\subsection*{Problem 1. The dose of one wafer point without control}

\textbf{Lecturer.} A laser-produced plasma source fires at the rate $f$, and each tin droplet hit by the drive laser gives one extreme-ultraviolet pulse. Write the energy of pulse $n$ as $E_n=E_0(1+e_n)$, where $E_0$ is the set value and $e_n$ the relative error. A point on the wafer crosses a uniformly lit slit of width $w$ at the constant speed $v$. We take $N=fw/v$ to be a whole number, so the point collects $N$ pulses with equal weight. Our model of the source is
\begin{equation}\label{eq:source}
e_n=u_n+x_n .
\end{equation}
Here $u_n$ is the command to the drive laser, expressed as the relative change of pulse energy that it causes, and $x_n$ is the pulse-energy noise. The noise is white, with a relative standard deviation $s$ that does not depend on the command:
\begin{equation}\label{eq:white}
\langle x_n\rangle=0,\qquad \langle x_n^2\rangle=s^2,\qquad \langle x_mx_n\rangle=0\quad(m\neq n).
\end{equation}
Angle brackets denote the ensemble mean. Find the root-mean-square relative dose error when the command is held at zero.

\paragraph{Solution.}
\textbf{Student.} I number the pulses that reach the point from $1$ to $N$. The dose is proportional to the sum of their energies, and its set value to $NE_0$ with the same factor. The relative deviation of the dose is therefore
\begin{equation}\label{eq:dose}
\delta=\frac{S}{N},\qquad S=\sum_{n=1}^{N}e_n .
\end{equation}
With $u_n=0$, the mean of $S^2$ has $N$ diagonal terms equal to $s^2$, and its cross terms vanish. The dose error, by which I mean $\sqrt{\langle\delta^2\rangle}$, is
\begin{equation}\label{eq:open}
\sigma_0=\frac{s}{\sqrt N}.
\end{equation}
But you gave me no distribution for the pulse energies. Don't I need Gaussian noise for this?

\textbf{Lecturer.} No: your calculation used the moments in \eqref{eq:white} and nothing else about the noise. It holds for any distribution with those moments.

\subsection*{Problem 2. The loop and its stable gains}

\textbf{Lecturer.} Now a sensor reads $e_n$ without error, and an integral controller of gain $g$ changes the command in time for the next pulse:
\begin{equation}\label{eq:control}
u_{n+1}=u_n-g\,e_n .
\end{equation}
We place no limit on the size of the command. Solve for the command, and find the gains for which it forgets its starting value and keeps a bounded variance.

\paragraph{Solution.}
\textbf{Student.} Inserting \eqref{eq:source} into \eqref{eq:control} gives
\begin{equation}\label{eq:recursion}
u_{n+1}=a\,u_n-g\,x_n,\qquad a=1-g .
\end{equation}
Applying this $k$ times, I get
\begin{equation}\label{eq:iterate}
u_{n+k}=a^k u_n-g\sum_{j=0}^{k-1}a^j x_{n+k-1-j}.
\end{equation}
If $u_n$ is a fixed starting value, the variance after $k$ pulses is $g^2s^2\sum_{j=0}^{k-1}a^{2j}$. The starting value dies out and the series converges when $|a|<1$, which means $0<g<2$. Yet at $g=2$ the starting value just flips its sign without growing. Why should I exclude that gain?

\textbf{Lecturer.} At $g=2$ each term of your series equals $1$, so the variance is $4s^2k$ and grows without bound. For $g>2$ or $g<0$ we have $|a|>1$, and the variance grows geometrically. At $g=0$ the command keeps its starting value. From here on we take $0<g<2$ and a stationary loop, one whose start lies in the remote past. In that limit \eqref{eq:iterate} becomes
\begin{equation}\label{eq:stationary}
u_n=-g\sum_{j=0}^{\infty}a^j x_{n-1-j}.
\end{equation}
The command has zero mean and is built from the noise of earlier pulses, so $\langle u_nx_m\rangle=0$ for $m\ge n$.

\subsection*{Problem 3. What the loop does to single pulses}

\textbf{Lecturer.} For the stationary loop, find the variance of the command and its covariance over $k$ pulses. Then do the same for the pulse error $e_n$.

\paragraph{Solution.}
\textbf{Student.} The terms of \eqref{eq:stationary} are uncorrelated, so their variances add to a geometric series. With $1-a^2=g(2-g)$, I find
\begin{equation}\label{eq:varu}
\langle u_n^2\rangle=\frac{g^2s^2}{1-a^2}=\frac{g\,s^2}{2-g}.
\end{equation}
Next I multiply \eqref{eq:iterate} by $u_n$ and average. The noise terms there have indices of at least $n$ and drop out, leaving
\begin{equation}\label{eq:covu}
\langle u_nu_{n+k}\rangle=\frac{g\,s^2}{2-g}\,a^k,\qquad k\ge0 .
\end{equation}
Since $u_n$ and $x_n$ are uncorrelated, the variance of a single pulse is
\begin{equation}\label{eq:single}
c_0=\langle e_n^2\rangle=s^2+\frac{g\,s^2}{2-g}=\frac{2s^2}{2-g}.
\end{equation}
That exceeds $s^2$ at every stable gain. Your controller makes each pulse noisier! How can it improve the dose?

\textbf{Lecturer.} The dose depends on the covariances $c_k=\langle e_ne_{n+k}\rangle$ as well. For $k\ge1$, two of the four products in $\langle(u_n+x_n)(u_{n+k}+x_{n+k})\rangle$ survive. One is \eqref{eq:covu}, and the other is $\langle x_nu_{n+k}\rangle=-g\,s^2a^{k-1}$, read off from \eqref{eq:stationary}. Because $a-(2-g)=-1$, they add to
\begin{equation}\label{eq:cove}
c_k=-\frac{g\,s^2}{2-g}\,a^{k-1},\qquad k\ge1 .
\end{equation}
Neighbouring pulses are thus anticorrelated. Among $N$ pulses there are $N-k$ pairs at the distance $k$, so
\begin{equation}\label{eq:pairs}
\langle S^2\rangle=Nc_0+2\sum_{k=1}^{N-1}(N-k)\,c_k .
\end{equation}
For large $N$ the coefficient of $N$ in this expression tends to
\begin{equation}\label{eq:cancel}
c_0+2\sum_{k=1}^{\infty}c_k=\frac{2s^2}{2-g}-\frac{2g\,s^2}{2-g}\cdot\frac1g=0 .
\end{equation}
The covariances cancel the growth in proportion to $N$ that led to \eqref{eq:open}.

\subsection*{Problem 4. The slit dose error under control}

\textbf{Lecturer.} Find the dose error $\sigma$ of the stationary loop for any $N$. Start from the control law rather than from the sum \eqref{eq:pairs}.

\paragraph{Solution.}
\textbf{Student.} The control law \eqref{eq:control} says that $e_n=(u_n-u_{n+1})/g$. The sum over the slit telescopes:
\begin{equation}\label{eq:telescope}
S=\frac{u_1-u_{N+1}}{g}.
\end{equation}
Both commands have the variance \eqref{eq:varu}, and their covariance is \eqref{eq:covu} with $k=N$. Hence
\begin{equation}\label{eq:varS}
\langle S^2\rangle=\frac{2}{g^2}\,\frac{g\,s^2}{2-g}\,\bigl(1-a^N\bigr)
=\frac{2s^2\bigl(1-a^N\bigr)}{g(2-g)} .
\end{equation}
Taking the root and dividing by $N$, I obtain
\begin{equation}\label{eq:result}
\boxed{\;\sigma=\frac{s}{N}\sqrt{\frac{2\left[1-(1-g)^N\right]}{g(2-g)}}\;}
\end{equation}
for $0<g<2$. But the point receives $N$ noisy pulses, and \eqref{eq:telescope} contains just two commands. Where has the noise of a pulse in the middle of the slit gone?

\textbf{Lecturer.} Follow one unit of noise through \eqref{eq:source} and \eqref{eq:recursion}. It contributes $1$ to its own pulse and then $-g,\,-ga,\,-ga^2,\dots$ to the following ones. After $j$ further pulses its running total is $1-g(1+a+\dots+a^{j-1})=a^j$. The same wafer point receives both the disturbance and its correction, so what remains is the part still uncorrected when the point leaves. Putting \eqref{eq:iterate} and \eqref{eq:stationary} into \eqref{eq:telescope} displays every weight:
\begin{equation}\label{eq:weights}
S=\sum_{j=0}^{N-1}a^jx_{N-j}-\bigl(1-a^N\bigr)\sum_{j=0}^{\infty}a^jx_{-j}.
\end{equation}
The first sum is the uncorrected noise of the pulses inside the slit. The second is the correction for pulses fired before the point entered, which the point receives without having received their noise. Adding the squared weights gives
\begin{equation}\label{eq:twoparts}
\langle S^2\rangle=s^2\,\frac{1-a^{2N}}{1-a^2}+s^2\,\frac{\bigl(1-a^N\bigr)^2}{1-a^2}
=\frac{2s^2\bigl(1-a^N\bigr)}{1-a^2},
\end{equation}
in agreement with \eqref{eq:varS}.

\textbf{Student.} Then I can remove the second part by resetting the command to $u_1=0$ as the point enters. My dose error becomes
\begin{equation}\label{eq:reset}
\sigma_{\mathrm{reset}}=\frac{s}{N}\sqrt{\frac{1-(1-g)^{2N}}{g(2-g)}},
\end{equation}
which at $g=1$ is smaller than yours by the factor $\sqrt2$. Why not do that?

\textbf{Lecturer.} Your formula holds for the point that enters at the reset, provided no further reset follows during its passage. In a continuous scan, new points enter at every pulse. To give all of them a zero command on entry, you would have to set $u_n=0$ for every $n$, and you would be back at \eqref{eq:open}. A loop that runs without interruption from the remote past gives \eqref{eq:result} for every point.

\subsection*{Problem 5. Limits and the best gain}

\textbf{Lecturer.} Check \eqref{eq:result} as the gain goes to zero. Then find the gain that minimises the dose error for $N\ge3$, and decide whether every stable gain improves on \eqref{eq:open}.

\paragraph{Solution.}
\textbf{Student.} I write
\begin{equation}\label{eq:Q}
\sigma^2=\frac{2s^2}{N^2}\,Q,\qquad Q=\frac{1-a^N}{1-a^2}.
\end{equation}
At fixed gain and large $N$, the term $a^N$ vanishes and $\sigma$ falls as $1/N$. How can that turn into the $1/\sqrt N$ of an uncontrolled source?

\textbf{Lecturer.} The order of the limits matters. At fixed $N$ and to first order in $g$, the numerator of $Q$ is $Ng$ and the denominator is $2g$. So $Q\to N/2$ and $\sigma\to s/\sqrt N$ as $g\to0$. The $1/N$ law needs $|a|^N\ll1$, which for a small gain means $Ng\gg1$: the slit must hold many times the $1/g$ pulses over which a disturbance is corrected.

\textbf{Student.} For the best gain I subtract $1$ from $Q$:
\begin{equation}\label{eq:best}
Q-1=\frac{a^2\bigl(1-a^{N-2}\bigr)}{1-a^2}.
\end{equation}
For $N\ge3$ and $|a|<1$, the bracket and the denominator are positive. The minimum is therefore $Q=1$, reached at $a=0$, that is, at $g=1$. There \eqref{eq:recursion} gives $u_n=-x_{n-1}$, so
\begin{equation}\label{eq:unitgain}
e_n=x_n-x_{n-1},\qquad S=x_N-x_0,\qquad \sigma=\frac{\sqrt2\,s}{N}.
\end{equation}
Each disturbance is taken back in full by the next pulse, and the improvement over the uncontrolled source is $\sigma_0/\sigma=\sqrt{N/2}$. Still, the single-pulse variance \eqref{eq:single} diverges as $g\to2$. Can the dose really be better at such gains?

\textbf{Lecturer.} That depends on the parity of $N$. For odd $N$, the numerator of $Q$ tends to $2$ as $g\to2$ while its denominator tends to zero, so the dose error diverges too. For even $N$, the quotient is a finite geometric series in $a^2$:
\begin{equation}\label{eq:even}
\frac{\sigma^2}{\sigma_0^2}=\frac{2}{N}\sum_{j=0}^{N/2-1}a^{2j}.
\end{equation}
At $N=2$ this ratio equals $1$ whatever the gain. For even $N\ge4$ it is the mean of $N/2$ terms, of which the first equals $1$ and the others are smaller, so every stable gain helps. Because it depends on $a$ through $a^2$, the gains $g$ and $2-g$ give the same dose error for even $N$.

\subsection*{Problem 6. A sensor that errs}

\textbf{Student.} All of this rests on a sensor without error. If a reading is wrong, won't the controller put that mistake into the next pulse?

\textbf{Lecturer.} It will, so let the reading be $y_n=e_n+z_n$ and the control law $u_{n+1}=u_n-g\,y_n$. Take $z_n$ to be white, with zero mean and standard deviation $r$, and uncorrelated with the source noise at all pulses. Find the dose error at $g=1$, and compare it with the value inferred from the readings.

\paragraph{Solution.}
\textbf{Student.} At $g=1$ the old command cancels, and $u_{n+1}=-x_n-z_n$. The pulse error is then $e_n=x_n-x_{n-1}-z_{n-1}$, and the sum over the slit is
\begin{equation}\label{eq:sensorsum}
S=x_N-x_0-\sum_{n=0}^{N-1}z_n .
\end{equation}
The source noise telescopes, but the sensor errors accumulate. All the terms are uncorrelated, so the dose error is
\begin{equation}\label{eq:sensor}
\sigma_r=\sqrt{\frac{2s^2}{N^2}+\frac{r^2}{N}} .
\end{equation}
The two contributions are equal at $r_*=s\sqrt{2/N}$. Wouldn't I detect the second one by adding up the readings?

\textbf{Lecturer.} The readings are $y_n=(x_n+z_n)-(x_{n-1}+z_{n-1})$, so in their sum both kinds of noise telescope. The dose error that you would infer from them is
\begin{equation}\label{eq:apparent}
\sigma_{\mathrm{read}}=\frac{\sqrt{2\,(s^2+r^2)}}{N}.
\end{equation}
Its square contains $2r^2/N^2$ in place of $r^2/N$. For $N>2$ and $r>0$, the sensor inside the loop therefore understates the dose error on the wafer.

\subsection*{Problem 7. A 50 kHz source with 500 pulses in the slit}

\textbf{Lecturer.} Take $f=50$~kHz, $N=500$ and $g=1$. For our model source, assume a pulse-energy noise of $s=5.0\,\%$. Find the time in the slit and the dose error with and without control, and compare with other gains. Finally, include a model sensor with an assumed error of $r=0.5\,\%$.

\paragraph{Solution.}
\textbf{Student.} The point spends $N/f=10$~ms in the slit. The pulses are $1/f=0.02$~ms apart, and the reading and the correction must both fit into that interval for \eqref{eq:control} to hold. Without control, \eqref{eq:open} gives
\begin{equation}\label{eq:numopen}
\sigma_0=\frac{s}{\sqrt N}=0.224\,\% .
\end{equation}
With the stationary loop and error-free readings, \eqref{eq:result} gives
\begin{equation}\label{eq:numclosed}
\sigma=\frac{\sqrt2\,s}{N}=0.0141\,\% .
\end{equation}
The improvement is $\sqrt{N/2}=15.8$, a factor that does not depend on the assumed $s$. Couldn't I get the same dose error without a controller, by scanning more slowly and averaging over more pulses?

\textbf{Lecturer.} Keep $f$, $w$ and $s$ fixed, and attenuate the light so that the dose stays the same. Setting $s/\sqrt{N_0}=\sqrt2\,s/N$, you need $N_0=N^2/2=125000$ pulses. The point would stay in the slit for 2.5~s, and the scan would be slower by the factor $N/2=250$.

\textbf{Student.} The controller has its price too: by \eqref{eq:single}, it raises the deviation of a single pulse to $\sqrt2\,s=7.07\,\%$. How much dose accuracy do I lose if I lower the gain to get steadier pulses?

\textbf{Lecturer.} Equations \eqref{eq:single} and \eqref{eq:result} give these values for the model source:

\begin{center}
\begin{tabular}{ccc}
\hline
gain $g$ & single pulse $\sqrt{c_0}$ (\%) & dose error (\%)\\
\hline
no control & 5.00 & 0.224\\
0.01 & 5.01 & 0.0999\\
0.1 & 5.13 & 0.0324\\
0.5 & 5.77 & 0.0163\\
1 & 7.07 & 0.0141\\
1.5 & 10 & 0.0163\\
\hline
\end{tabular}
\end{center}

Lowering the gain from 1 to 0.5 multiplies the dose error by 1.15 and the single-pulse deviation by 0.816. The gain 1.5 gives the same dose error as 0.5, as \eqref{eq:even} requires, but with noisier pulses.

\textbf{Student.} That leaves the sensor, at $g=1$. Its contribution equals that of the source at $r_*=0.316\,\%$, and the assumed $r$ is larger than this. The readings would suggest $\sigma_{\mathrm{read}}=0.0142\,\%$, while \eqref{eq:sensor} gives $\sigma_r=0.0265\,\%$ on the wafer. Does the loop still beat the uncontrolled source?

\textbf{Lecturer.} Comparing \eqref{eq:sensor} with \eqref{eq:open}, it does so when $r^2<s^2(1-2/N)$, and our values satisfy that condition. Over the 500 pulses in the slit, unit-gain integral control lowers the dose error of the model source from $0.224\,\%$ to $0.0265\,\%$ with the assumed sensor, and to $0.0141\,\%$ with error-free readings.

The dose error is plotted against $N$ for $s=5.0\,\%$, without control and at three gains with error-free readings. Each controlled curve follows the uncontrolled $1/\sqrt N$ law while $Ng\ll1$ and turns to $1/N$ once $Ng\gg1$. With the assumed sensor error $r=0.5\,\%$, the curve for $g=1$ bends back towards a $1/\sqrt N$ law around $N=2s^2/r^2=200$, beyond which the sensor contributes more than the source.

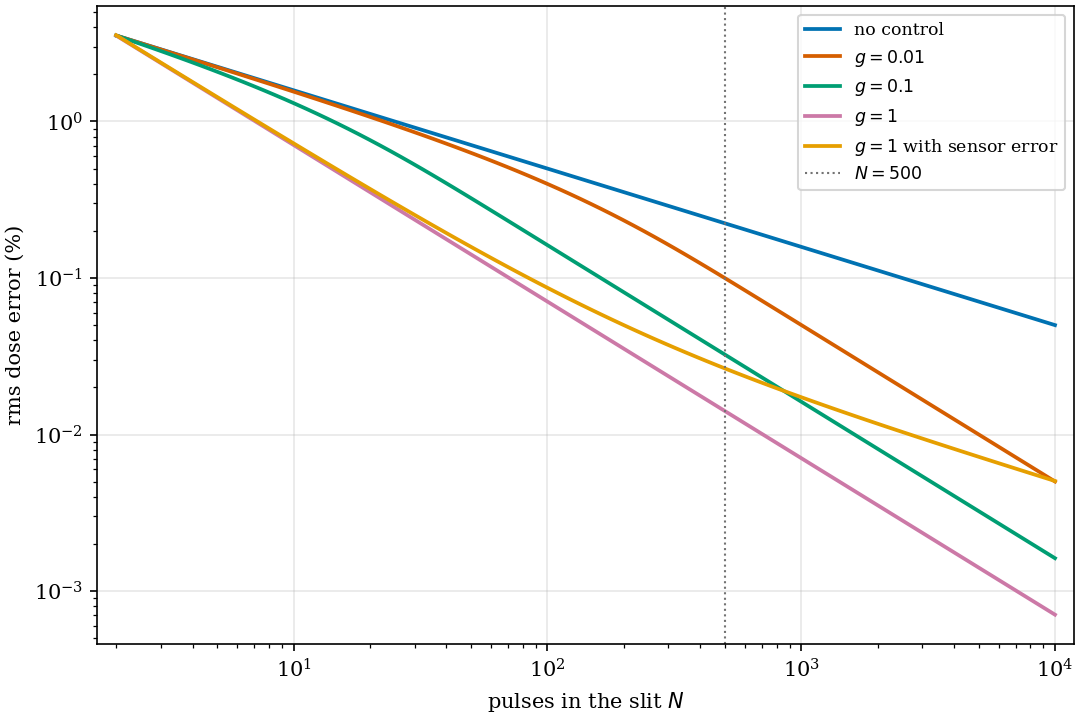

